Dear Marta,

Suppose that a chamber has processed many of the bad lots in your record. The question is how probable such a count is when the chamber has nothing to do with the failures. I derive the answer from three premises, extend it to the case in which the chamber was picked because its count was the highest, and apply it to a record of 40 contact-etch lots.

\section*{Premises and conventions}

There are $N\ge 2$ lots and $K\ge 2$ plasma etch chambers. Each lot passes the contact etch once, in one chamber. After electrical test each lot carries one of two labels, good or bad. The set of bad lots is $B$, and it has $b$ members. Chamber $k$ processed $m_k\ge 1$ lots, so that $m_1+\dots+m_K=N$. The hypothesis under test, which I call random routing, consists of three premises.

\begin{enumerate}
\item The routing is statistically independent of the set $B$.
\item The lots are routed independently of one another.
\item Each lot goes to chamber $k$ with a probability $q_k>0$ that is the same for all lots, and $q_1+\dots+q_K=1$.
\end{enumerate}

Under random routing, the probabilities that a chamber processed a given set of lots or a given number of bad lots are taken conditional on the set $B$ and on the counts $m_1,\dots,m_K$, which are read from the record. The binomial coefficient $\binom{n}{r}$ is the number of $r$-member subsets of a set with $n$ members. It is therefore zero when $r<0$ or $r>n$.

\section*{Step 1: all subsets are equally likely}

A routing is a complete list saying which lot went to which chamber. Take one definite routing with the recorded counts. By premises 2 and 3 its probability is a product with one factor per lot, and $m_k$ of these factors equal $q_k$:
\begin{equation}
P(\text{routing})=\prod_{k=1}^{K} q_k^{\,m_k}.
\label{eq:routing}
\end{equation}
By premise 1 this value is unchanged when we condition on $B$. The right-hand side depends on the counts and not on which lots went where. Once the counts are fixed, all routings that agree with them are thus equally likely. The unknown $q_k$ have dropped out, and the chambers need not have had equal shares of the work.

The number of routings with the given counts is the multinomial coefficient
\begin{equation}
W=\frac{N!}{m_1!\,m_2!\cdots m_K!}.
\label{eq:W}
\end{equation}
Now single out one chamber, say chamber 1, and write $m=m_1$. Let $S$ be a definite set of $m$ lots. If chamber 1 processed the set $S$, the other $N-m$ lots were divided among the other chambers, which can happen in
\begin{equation}
W_S=\frac{(N-m)!}{m_2!\cdots m_K!}
\label{eq:WS}
\end{equation}
ways. Since the routings are equally likely, the probability that chamber 1 processed the set $S$ is
\begin{equation}
P(S)=\frac{W_S}{W}=\frac{m!\,(N-m)!}{N!}=\frac{1}{\binom{N}{m}} .
\label{eq:uniform}
\end{equation}
The set of lots seen by the chamber is a uniformly random $m$-member subset of the $N$ lots. The same argument holds for any other chamber with its own count in place of $m$.

\section*{Step 2: counting the subsets with $j$ bad lots}

Let $X$ be the number of bad lots among the $m$ lots of the chamber. A subset with $X=j$ consists of $j$ lots from the $b$ bad ones and $m-j$ lots from the $N-b$ good ones. Each choice of the first part can be combined with each choice of the second, and different pairs of choices give different subsets. The number of such subsets is therefore $\binom{b}{j}\binom{N-b}{m-j}$. Each has the probability (\ref{eq:uniform}), hence
\begin{equation}
p_j\equiv P(X=j)=\frac{\binom{b}{j}\binom{N-b}{m-j}}{\binom{N}{m}} .
\label{eq:pmf}
\end{equation}
This is the hypergeometric distribution. It differs from zero when $0\le j\le b$ and $0\le m-j\le N-b$, that is, for
\begin{equation}
\max(0,\,m+b-N)\le j\le \min(b,m).
\label{eq:support}
\end{equation}

The probabilities must add up to one. To verify this, compare the coefficients of $t^m$ on the two sides of
\begin{equation}
(1+t)^b(1+t)^{N-b}=(1+t)^N .
\label{eq:gen}
\end{equation}
On the left, a power $t^j$ from the first factor meets a power $t^{m-j}$ from the second, which gives $\sum_j\binom{b}{j}\binom{N-b}{m-j}$. On the right the coefficient is $\binom{N}{m}$. Division by $\binom{N}{m}$ gives $\sum_j p_j=1$.

\section*{Step 3: the tail probability}

The event that the chamber saw at least $x$ bad lots is the union of the events $X=j$ with $j\ge x$. These events exclude one another, so their probabilities add:
\begin{equation}
T(x)\equiv P(X\ge x)=\sum_{j=x}^{\min(b,m)}
\frac{\binom{b}{j}\binom{N-b}{m-j}}{\binom{N}{m}} .
\label{eq:tail}
\end{equation}
This is the result sought. It is the probability of a count of $x$ or more, given random routing.

One special case can be confirmed by a separate argument. For $1\le x=b\le m$ a single term remains, and
\begin{equation}
T(b)=\frac{\binom{N-b}{m-b}}{\binom{N}{m}}
=\frac{m!\,(N-b)!}{(m-b)!\,N!}
=\prod_{i=0}^{b-1}\frac{m-i}{N-i}.
\label{eq:allbad}
\end{equation}
Go through the bad lots one after another. The first lies among the $m$ lots of the chamber with probability $m/N$. Given that it does, the second takes one of the $m-1$ remaining places out of $N-1$, and so on. The product of these conditional probabilities is (\ref{eq:allbad}).

\section*{Step 4: the roles of $m$ and $b$ can be exchanged}

Write the binomial coefficients in (\ref{eq:pmf}) as factorials, for $j$ in the range (\ref{eq:support}):
\begin{equation}
p_j=\frac{b!\,(N-b)!\,m!\,(N-m)!}
{N!\,j!\,(b-j)!\,(m-j)!\,(N-b-m+j)!} .
\label{eq:fact}
\end{equation}
This expression does not change when $m$ and $b$ are interchanged. Consequently
\begin{equation}
p_j=\frac{\binom{m}{j}\binom{N-m}{b-j}}{\binom{N}{b}} .
\label{eq:sym}
\end{equation}
The second form has its own reading. Hold the routing fixed and let the bad labels fall on a uniformly random $b$-member subset of the lots. Step 2, with the two roles exchanged, then gives (\ref{eq:sym}). Shuffling the labels over a fixed routing thus leads to the same tail probability as shuffling the routing under fixed labels.

\section*{Step 5: mean and spread}

The mean and the variance supply a scale against which to read a count. For each bad lot $i$ let $I_i=1$ if the chamber processed it and $I_i=0$ otherwise, so that $X=\sum_{i\in B}I_i$. Of the $\binom{N}{m}$ subsets, $\binom{N-1}{m-1}$ contain a given lot. Hence
\begin{equation}
E(I_i)=\frac{\binom{N-1}{m-1}}{\binom{N}{m}}=\frac{m}{N},
\qquad
E(X)=\frac{bm}{N}.
\label{eq:mean}
\end{equation}
In the same way $\binom{N-2}{m-2}$ subsets contain two given lots $i\ne l$, which gives
\begin{equation}
E(I_iI_l)=\frac{m(m-1)}{N(N-1)} .
\label{eq:pair}
\end{equation}
In $X^2$ there are $b$ terms with $i=l$, for which $I_i^2=I_i$, and $b(b-1)$ terms with $i\ne l$. Therefore
\begin{equation}
\operatorname{Var}(X)=\frac{bm}{N}
\left[1+\frac{(b-1)(m-1)}{N-1}-\frac{bm}{N}\right].
\label{eq:var1}
\end{equation}
Over the common denominator $N(N-1)$ the bracket has the numerator
\begin{equation}
N(N-1)+N(b-1)(m-1)-bm(N-1)=(N-b)(N-m),
\label{eq:num}
\end{equation}
because the terms $\pm Nbm$ and $\pm N$ cancel and $N^2-Nb-Nm+bm$ is left. The variance is
\begin{equation}
\operatorname{Var}(X)=\frac{bm\,(N-b)(N-m)}{N^2(N-1)} .
\label{eq:var}
\end{equation}

\section*{Step 6: from a probability to a decision}

Choose a level $a$ with $0<a<1$ before looking at the record, and reject random routing when $T(X)\le a$. I now show that this rule rejects a true hypothesis with probability at most $a$.

The function $T(x)$ does not increase with $x$, because raising $x$ removes non-negative terms from the sum (\ref{eq:tail}). If no possible count satisfies $T(x)\le a$, the rule never rejects and the claim holds. Otherwise let $c$ be the smallest possible count that satisfies it. Every possible count above $c$ then satisfies it too, and no count below $c$ does. Rejection is thus the event $X\ge c$, and
\begin{equation}
P\bigl(T(X)\le a\bigr)=P(X\ge c)=T(c)\le a .
\label{eq:level}
\end{equation}

This argument concerns a chamber named before the counts were seen. Suppose instead that one looks at all $K$ chambers and picks the one with the highest count. Let all chambers have processed the same number $m=N/K$ of lots, so that one function $T$ serves for all of them, and let $X_k$ be the number of bad lots in chamber $k$. The probability that at least one chamber reaches $x$ is bounded by the sum of the single probabilities:
\begin{equation}
P\Bigl(\max_k X_k\ge x\Bigr)\le\sum_{k=1}^{K}P(X_k\ge x)=K\,T(x).
\label{eq:union}
\end{equation}
The two sides are equal when the events $X_k\ge x$ exclude one another. Suppose that two different chambers $k$ and $l$ both reach $x$. Then $X_k+X_l\ge 2x$. But the counts of all chambers add up to $b$, so $X_k+X_l\le b$. For $2x>b$ this is a contradiction, the events are disjoint, and
\begin{equation}
P\Bigl(\max_k X_k\ge x\Bigr)=K\,T(x)
\qquad\text{for } 2x>b .
\label{eq:family}
\end{equation}
When one chamber holds more than half of the bad lots, multiplication by the number of chambers is therefore an equality and not merely a bound.

A rejection speaks against the three premises taken together. Suppose that the dispatcher sends consecutive lots to the chambers in blocks, without regard to their condition. The lots of a block share one chamber, so they are not routed independently of one another, and premise 2 is false. If a fault upstream spoils a run of consecutive lots that lies within one block, and no other lot is bad, all $b$ bad lots go to the same chamber, which then has the count $b$ without having harmed any lot.

\section*{Step 7: a recursion for the terms}

The sum (\ref{eq:tail}) can be evaluated from its first term and the ratios of successive terms. From (\ref{eq:fact}), for $j$ and $j+1$ both in the range (\ref{eq:support}),
\begin{equation}
r_j\equiv\frac{p_{j+1}}{p_j}
=\frac{(b-j)(m-j)}{(j+1)(N-b-m+j+1)} .
\label{eq:ratio}
\end{equation}
The factors come from $(b-j)!$, $(m-j)!$, $j!$ and $(N-b-m+j)!$ in turn, each with $j$ replaced by $j+1$.

\section*{Illustration: 40 contact-etch lots}

The following record is made up for the purpose. Four plasma etch chambers, A to D, processed $N=40$ contact-etch lots, $m=10$ lots each. Electrical test found $b=8$ bad lots. Chamber A had processed $x=5$ of them, and B, C and D one each. The level chosen beforehand is $a=0.05$.

By (\ref{eq:mean}) and (\ref{eq:var}), random routing gives a chamber 2 bad lots on average, with a standard deviation of 1.11. The count of chamber A lies 2.70 standard deviations above the mean.

The first term of the tail is
\begin{equation}
p_5=\frac{\binom{8}{5}\binom{32}{5}}{\binom{40}{10}}=0.0133 ,
\label{eq:first}
\end{equation}
and (\ref{eq:ratio}) gives $r_5=0.0893$, $r_6=0.0394$ and $r_7=0.0125$. The sum ends at $j=\min(b,m)=8$, so
\begin{equation}
T(5)=p_5\bigl[1+r_5\bigl(1+r_6(1+r_7)\bigr)\bigr]=0.0145 .
\label{eq:T5}
\end{equation}
If you had named chamber A before seeing the counts, this value would be below the level 0.05, and random routing would be rejected.

If chamber A was picked because it had the highest count, the relevant probability is that of some chamber reaching 5. Since $2x=10$ exceeds $b=8$, equation (\ref{eq:family}) applies:
\begin{equation}
P\Bigl(\max_k X_k\ge 5\Bigr)=4\,T(5)=0.0582 .
\label{eq:fam5}
\end{equation}
This lies above the level, and random routing is not rejected. With 6 of the 8 bad lots in one chamber, the tail would lack its first term, $T(6)=T(5)-p_5$, and the corresponding probability would be $4\,T(6)=0.00494$, below the level. For a chamber picked by its count, the smallest count that leads to rejection in this record is therefore 6.

At a count of 5 the level $a=0.05$ lies between the two curves, whereas at 6 and above both curves are below it. They show $T(x)$ for a chamber named beforehand and $4\,T(x)$ for the chamber picked by its count, with $N=40$, $m=10$ and $b=8$ held fixed. Only the marked whole counts can occur, and the lines between them merely guide the eye.

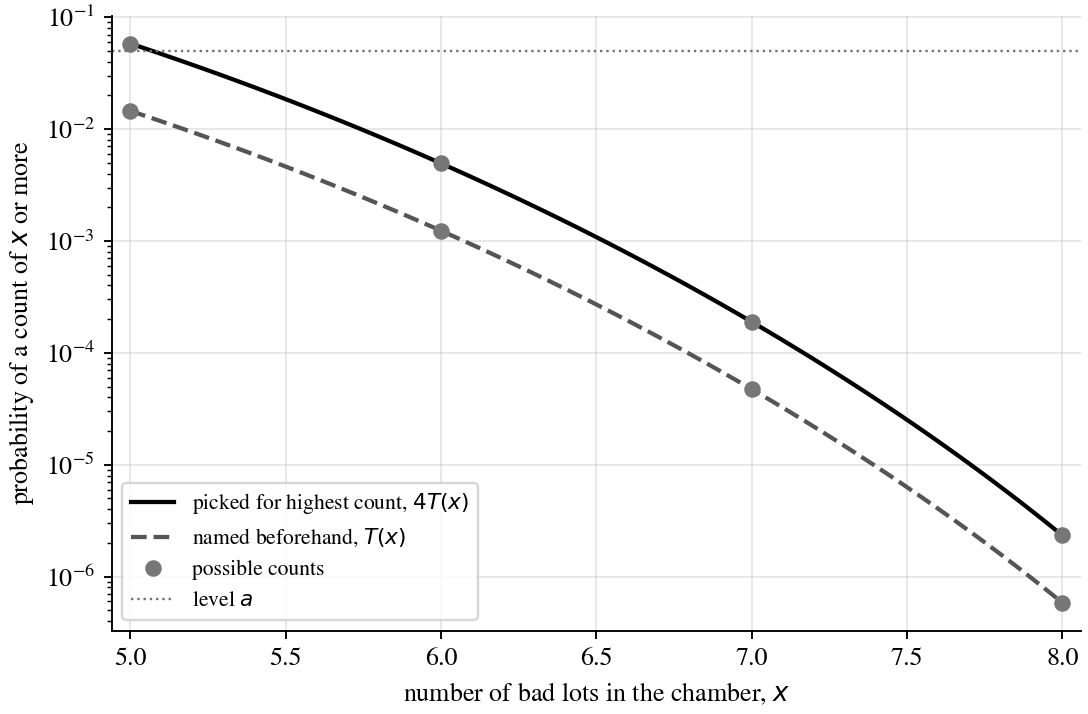

With best regards,

Anton